# Null condition of the polariser–compensator–sample–analyser ellipsometer

I want the relation between the azimuths at extinction and the ellipsometric angles $\psi$ and $\Delta$ of the sample. For a quarter-wave plate with its fast axis at $-\pi/4$ to the plane of incidence, the result will be

$$\rho=\tan\psi\,e^{i\Delta}=\tan A\;e^{i(2P+\pi/2)} ,$$

where $P$ and $A$ are the azimuths of polariser and analyser. I work in radians and print numerical angles in degrees.

## 1. Premises and conventions

**Time factor.** The physical field is $\mathrm{Re}[E\,e^{+i\omega t}]$. A wave travelling along $+z$ in a medium of index $n$ varies as $e^{i(\omega t-2\pi nz/\lambda)}$, with $\lambda$ the vacuum wavelength. A phase lag $\phi$ is therefore a factor $e^{-i\phi}$, and an absorbing medium has index $N=n-ik$ with $k>0$.

**Axes.** I resolve the field along $p$, in the plane of incidence, and $s$, perpendicular to it. The directions $p$, $s$ and propagation form a right-handed triad both before and after reflection, and $s$ is the same direction in both. Azimuths are counted from $+p$ towards $+s$, which is counterclockwise for an observer who looks towards the oncoming light.

**Sample.** It is isotropic, flat and non-depolarising, so reflection does not mix $p$ and $s$:

$$E_p'=r_pE_p,\qquad E_s'=r_sE_s,\qquad \rho=\frac{r_p}{r_s}=\tan\psi\,e^{i\Delta}.$$

Both coefficients are non-zero, hence $0<\psi<\pi/2$. The phase $\Delta$ is defined modulo $2\pi$.

**Polariser and analyser.** Each is ideal: it passes the field component along its transmission axis and blocks the perpendicular one. The light is monochromatic, and a non-zero amplitude $E_0$ leaves the polariser. I set $E_0=1$, since a common factor does not move a zero.

**Compensator.** Its fast and slow axes transmit equal amplitudes. For thickness $L$ and indices $n_f<n_s$, the slow component acquires, relative to the fast one, the factor

$$\tau=e^{-2\pi i(n_s-n_f)L/\lambda}=e^{-i\delta}.$$

The ideal quarter-wave plate has $\delta=\pi/2$, so $\tau=-i$. The sign of this $i$ comes from the time factor, and it will fix the sign of $\Delta$.

## 2. The field that reaches the sample

The polariser delivers $(\cos P,\ \sin P)$ in the $(p,s)$ frame. Let the fast axis have azimuth $C$, with the slow axis at $C+\pi/2$. Projection on these axes gives

$$E_f=\cos(P-C),\qquad E_{sl}=\sin(P-C).$$

The plate multiplies the second component by $\tau$. I project back on $p$ and $s$. The fast direction is $(\cos C,\sin C)$ and the slow one is $(-\sin C,\cos C)$, so

$$E_p=\cos C\cos(P-C)-\tau\sin C\sin(P-C),$$
$$E_s=\sin C\cos(P-C)+\tau\cos C\sin(P-C).$$

Now I put $C=-\pi/4$, for which $\cos C=1/\sqrt2$ and $\sin C=-1/\sqrt2$, and abbreviate

$$q=P-C=P+\frac{\pi}{4}.$$

With $\tau=-i$ the components become

$$E_p=\frac{\cos q-i\sin q}{\sqrt2}=\frac{e^{-iq}}{\sqrt2},$$
$$E_s=\frac{-\cos q-i\sin q}{\sqrt2}=-\frac{e^{iq}}{\sqrt2}.$$

The two moduli are equal for every $P$. Turning the polariser changes the relative phase alone:

$$\frac{E_s}{E_p}=-e^{2iq}=-e^{i(2P+\pi/2)} .$$

This separation is what will give each ellipsometric angle its own azimuth.

## 3. Extinction

After reflection the components are $r_pE_p$ and $r_sE_s$. The analyser passes their projection on $(\cos A,\sin A)$:

$$a=r_pE_p\cos A+r_sE_s\sin A .$$

Extinction means $a=0$. It cannot occur at $\cos A=0$, because there $|a|=|r_sE_s|\neq0$. I may therefore divide by $r_sE_p\cos A$:

$$\rho=-\tan A\,\frac{E_s}{E_p}.$$

Inserting the ratio from section 2, the two minus signs cancel:

$$\boxed{\;\tan\psi\,e^{i\Delta}=\tan A\;e^{i(2P+\pi/2)}\;}$$

I check the overall sign on a case that needs no algebra. With $P=-\pi/4$ the polariser is parallel to the fast axis, so the plate leaves the light linear at azimuth $-\pi/4$. A fictitious sample with $\rho=1$ leaves that azimuth unchanged. The crossed analyser then stands at $A=\pi/4$. The boxed relation gives $\rho=\tan(\pi/4)\,e^{i0}=1$, as it must.

The same relation can be read as a linear-polarisation condition. The reflected ratio is

$$\frac{E_p'}{E_s'}=\rho\,\frac{E_p}{E_s}=-\tan\psi\,e^{i(\Delta-2P-\pi/2)}.$$

It is real when $\Delta-2P-\pi/2$ is a multiple of $\pi$. The polariser thus makes the reflected light linear, and the analyser is then crossed with it.

## 4. All nulls, and how to read them

A complex equation contains a modulus and a phase, but $\tan A$ may be negative. I therefore count the nulls from the transmitted intensity. Define

$$\bar R=\tfrac12\left(|r_p|^2+|r_s|^2\right),\qquad \varphi=\Delta-2P-\frac{\pi}{2}.$$

From $|r_p|/|r_s|=\tan\psi$ follow $|r_p|=\sqrt{2\bar R}\,\sin\psi$ and $|r_s|=\sqrt{2\bar R}\,\cos\psi$. Substituting $E_p$ and $E_s$ in $a$ and removing a common phase gives $|a|^2=\bar R\,J$ with

$$J=\left|\sin\psi\cos A\,e^{i\varphi}-\cos\psi\sin A\right|^2 .$$

Expanding the square,

$$J=\sin^2\psi\cos^2A+\cos^2\psi\sin^2A-\tfrac12\sin2\psi\sin2A\cos\varphi .$$

I write $\cos\varphi=1-2\sin^2(\varphi/2)$ and collect the part without $\varphi$ as the square of $\sin(A-\psi)$:

$$J=\sin^2(A-\psi)+\sin2\psi\,\sin2A\,\sin^2\frac{\varphi}{2}.\tag{1}$$

With $\cos\varphi=2\cos^2(\varphi/2)-1$ instead, the same expression reads

$$J=\sin^2(A+\psi)-\sin2\psi\,\sin2A\,\cos^2\frac{\varphi}{2}.\tag{2}$$

A transmission axis is unchanged when its azimuth increases by $\pi$, so one interval of length $\pi$ suffices for each element. I take $-\pi/2<A\le\pi/2$ and go through it.

- For $0<A<\pi/2$ both terms of (1) are non-negative, because $\sin2\psi$ and $\sin2A$ are positive. Their sum vanishes exactly when $A=\psi$ and $\varphi$ is a multiple of $2\pi$.
- For $-\pi/2<A<0$ both terms of (2) are non-negative. Their sum vanishes exactly when $A=-\psi$ and $\varphi$ is an odd multiple of $\pi$.
- For $A=0$ and $A=\pi/2$ the values are $J=\sin^2\psi$ and $J=\cos^2\psi$, both positive.

There are thus two distinct nulls, which I call zones:

$$\text{zone 1:}\quad \psi=A_1,\qquad \Delta=2P_1+\frac{\pi}{2}\pmod{2\pi},$$
$$\text{zone 2:}\quad \psi=-A_2,\qquad \Delta=2P_2-\frac{\pi}{2}\pmod{2\pi}.$$

In zone 2 the negative sign of $\tan A$ supplies a phase $\pi$, and $3\pi/2$ equals $-\pi/2$ modulo $2\pi$. Comparing the zones gives $A_2=-A_1$ and $P_2=P_1+\pi/2$ modulo $\pi$. The direct reading $\psi=A$, $\Delta=2P+\pi/2$ belongs to the positive analyser azimuth. Since $2P$ covers a full turn while $P$ covers $\pi$, each allowed pair $(\psi,\Delta)$ has its null.

Near a zone 1 null I set $A=\psi+x$ and $P=P_1+y$, so that $\varphi/2=-y$ modulo $\pi$. To second order, (1) becomes

$$J\simeq x^2+\sin^2(2\psi)\,y^2 .$$

There is no term in $xy$, so to this order the minimum in either azimuth does not depend on a small error of the other. The curvature along $P$ is reduced by the factor $\sin^2 2\psi$.

Two zones also remove a scale offset of the analyser. If its readings are $a_j=A_j+\epsilon$, then $(a_1-a_2)/2=\psi$. A polariser offset $\epsilon_P$ shifts both zone readings equally and leaves their separation at $\pi/2$. It enters $\Delta$ as an error $2\epsilon_P$ in either zone, so these two zones alone neither reveal nor remove it.

## 5. What happens if a convention is reversed

If the time factor is $e^{-i\omega t}$, the same physical field has the conjugate amplitude, because $\mathrm{Re}[Ee^{i\omega t}]=\mathrm{Re}[E^*e^{-i\omega t}]$. The ratio is then $\tilde\rho=\rho^*$, and the null condition reads $\tilde\rho=\tan A\,e^{-i(2P+\pi/2)}$.

If I keep $e^{+i\omega t}$ but put the fast axis at $+\pi/4$, the general components of section 2 give, with $u=P-\pi/4$,

$$E_p=\frac{e^{iu}}{\sqrt2},\qquad E_s=\frac{e^{-iu}}{\sqrt2}.$$

Hence

$$\rho=-\tan A\,e^{-2iu}=-\tan A\,e^{-i(2P-\pi/2)}=\tan A\,e^{-i(2P+\pi/2)},$$

where the last step used $-1=e^{-i\pi}$. Confusing the fast with the slow axis therefore reverses the sign of $\Delta$ and leaves $\psi$ unchanged. Doing both reversals at once restores the boxed form.

## 6. A plate that is not exactly a quarter-wave plate

I keep the fast axis at $-\pi/4$ and equal transmission on both axes, but let $0<\delta<\pi$. With $t=\tan q$ the components of section 2 give

$$-\frac{E_s}{E_p}=\frac{1-\tau t}{1+\tau t}.$$

I multiply numerator and denominator by $1+\tau^*t$. As $|\tau|=1$ and $\tau^*-\tau=2i\sin\delta$, the numerator becomes $1-t^2+2it\sin\delta$. The denominator becomes $1+t^2+2t\cos\delta$. Multiplying both by $\cos^2q$ yields

$$\rho=\tan A\;\frac{\cos2q+i\sin\delta\,\sin2q}{1+\cos\delta\,\sin2q}.\tag{3}$$

The final form has no singularity at $\cos q=0$ and extends there by continuity. For $\delta=\pi/2$ it returns the boxed result.

**Phase.** In zone 1, $\tan A$ is positive, and so is the denominator of (3), since $|\cos\delta\sin2q|<1$. The numerator must therefore have the phase $\Delta$. This means

$$\cos2q:\sin2q=\sin\delta\cos\Delta:\sin\Delta ,\tag{4}$$

with a positive common factor, which fixes $2q$ modulo $2\pi$. Let $\delta=\pi/2+\eta$, so $\sin\delta=\cos\eta$ and $\tan2q=\tan\Delta/\cos\eta$. Expanding for small $\eta$,

$$2q-\Delta\simeq\frac{\eta^2}{4}\sin2\Delta .$$

The direct reading $2P_1+\pi/2=2q$ thus has no error in $\Delta$ of first order in $\eta$.

**Modulus.** Put $g=\cos\delta\sin2q$, evaluated in zone 1. The squared modulus of the numerator in (3) is $\cos^22q+\sin^2\delta\sin^22q=1-g^2$. Hence

$$\tan\psi=\tan A_1\sqrt{\frac{1-g}{1+g}} .$$

Adding $\pi/2$ to $q$ reverses the sign of the numerator in (3) and turns its denominator into $1-g$. The same $\rho$ then requires a negative $\tan A_2$, with

$$\tan\psi=-\tan A_2\sqrt{\frac{1+g}{1-g}} .$$

The product of these two equations is free of $g$:

$$\tan^2\psi=-\tan A_1\,\tan A_2 .\tag{5}$$

The geometric mean of the two tangents gives $\psi$ without knowledge of the retardance, within the premises of this section.

## 7. Illustration: a resist-on-silicon model at a red wavelength

I take a wavelength of 633 nm and an angle of incidence $\theta_0$ of 70°. The stack is a model of transparent photoresist on silicon. Non-actinic light enters the model as a premise: the resist neither absorbs nor changes during the measurement. Its index $N_1$ is assumed to be 1.6, and its thickness $d$ is assumed to be 560 nm. The substrate index is $N_2=n_2-ik_2$ with assumed values $n_2$ = 3.9 and $k_2$ = 0.02. The ambient has $N_0=1$, the interfaces are sharp, and the substrate is semi-infinite.

Snell's law gives

$$\cos\theta_j=\sqrt{1-(\sin\theta_0/N_j)^2},$$

with the root of positive real part. In the axes of section 1 the Fresnel coefficients of the interface from $i$ to $j$ are

$$r_{ij}^{p}=\frac{N_j\cos\theta_i-N_i\cos\theta_j}{N_j\cos\theta_i+N_i\cos\theta_j},\qquad
r_{ij}^{s}=\frac{N_i\cos\theta_i-N_j\cos\theta_j}{N_i\cos\theta_i+N_j\cos\theta_j}.$$

One round trip in the film adds the factor $X=e^{-4\pi iN_1d\cos\theta_1/\lambda}$. Summing the multiple reflections as a geometric series gives, for each polarisation,

$$r=\frac{r_{01}+r_{12}X}{1+r_{01}r_{12}X}.$$

The ratio of the $p$ and $s$ results has $\psi$ = 32.044° and $\Delta$ = 75.319°. The boxed relation turns these into azimuths through $A_1=\psi$ and $P_1=(\Delta-\pi/2)/2$. The second zone follows from $A_2=-A_1$ and $P_2=P_1+\pi/2$.

For comparison I also assume a plate with a retardance excess $\eta$ of 2°. Its nulls follow from (4) and the two modulus equations of section 6.

| Null | $P$ (degrees) | $A$ (degrees) |
|---|---|---|
| quarter-wave plate, zone 1 | -7.341 | 32.044 |
| quarter-wave plate, zone 2 | 82.659 | -32.044 |
| plate with excess $\eta$, zone 1 | -7.336 | 31.180 |
| plate with excess $\eta$, zone 2 | 82.664 | -32.920 |

With the imperfect plate, the direct zone 1 reading of $\psi$ is wrong by -0.864°. The reading of $\Delta$ is wrong by 0.0086°, which is smaller in magnitude, as the second-order result for the phase suggests. Equation (5), applied to the two imperfect-plate analyser settings, returns $\psi$ = 32.044°.

The errors of the two direct readings of $\psi$ have opposite signs and grow almost linearly with the retardance excess, while the error of $\Delta$ stays close to zero and has the same sign on both sides of $\eta=0$. Plotted is the reading minus the true value against $\eta$, with the model sample held fixed at $\psi$ = 32.044° and $\Delta$ = 75.319°.

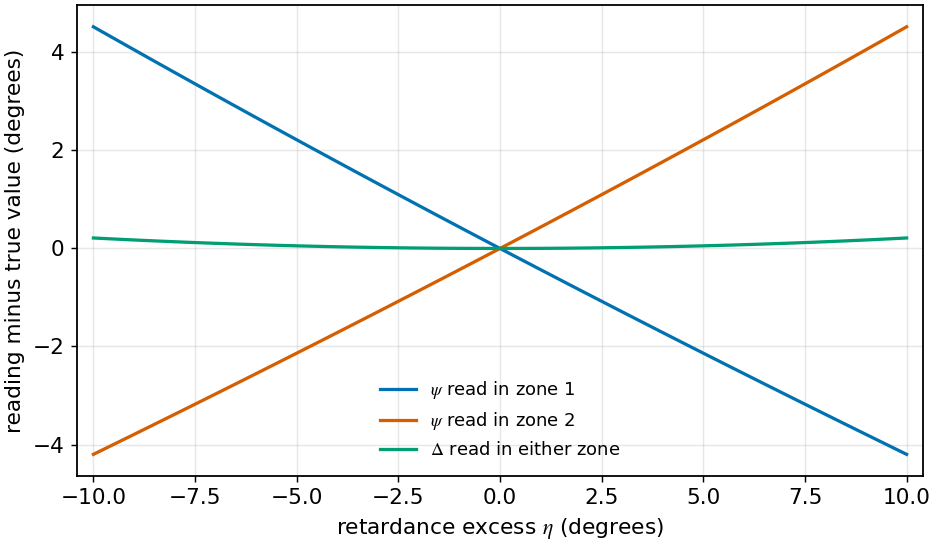

Finally I let the resist in the model grow by 1 nm and recompute $\rho$ with the ideal plate. The zone 1 null moves by -0.226° in $P$ and by 0.415° in $A$. These are the azimuth changes through which the instrument registers that thickness step.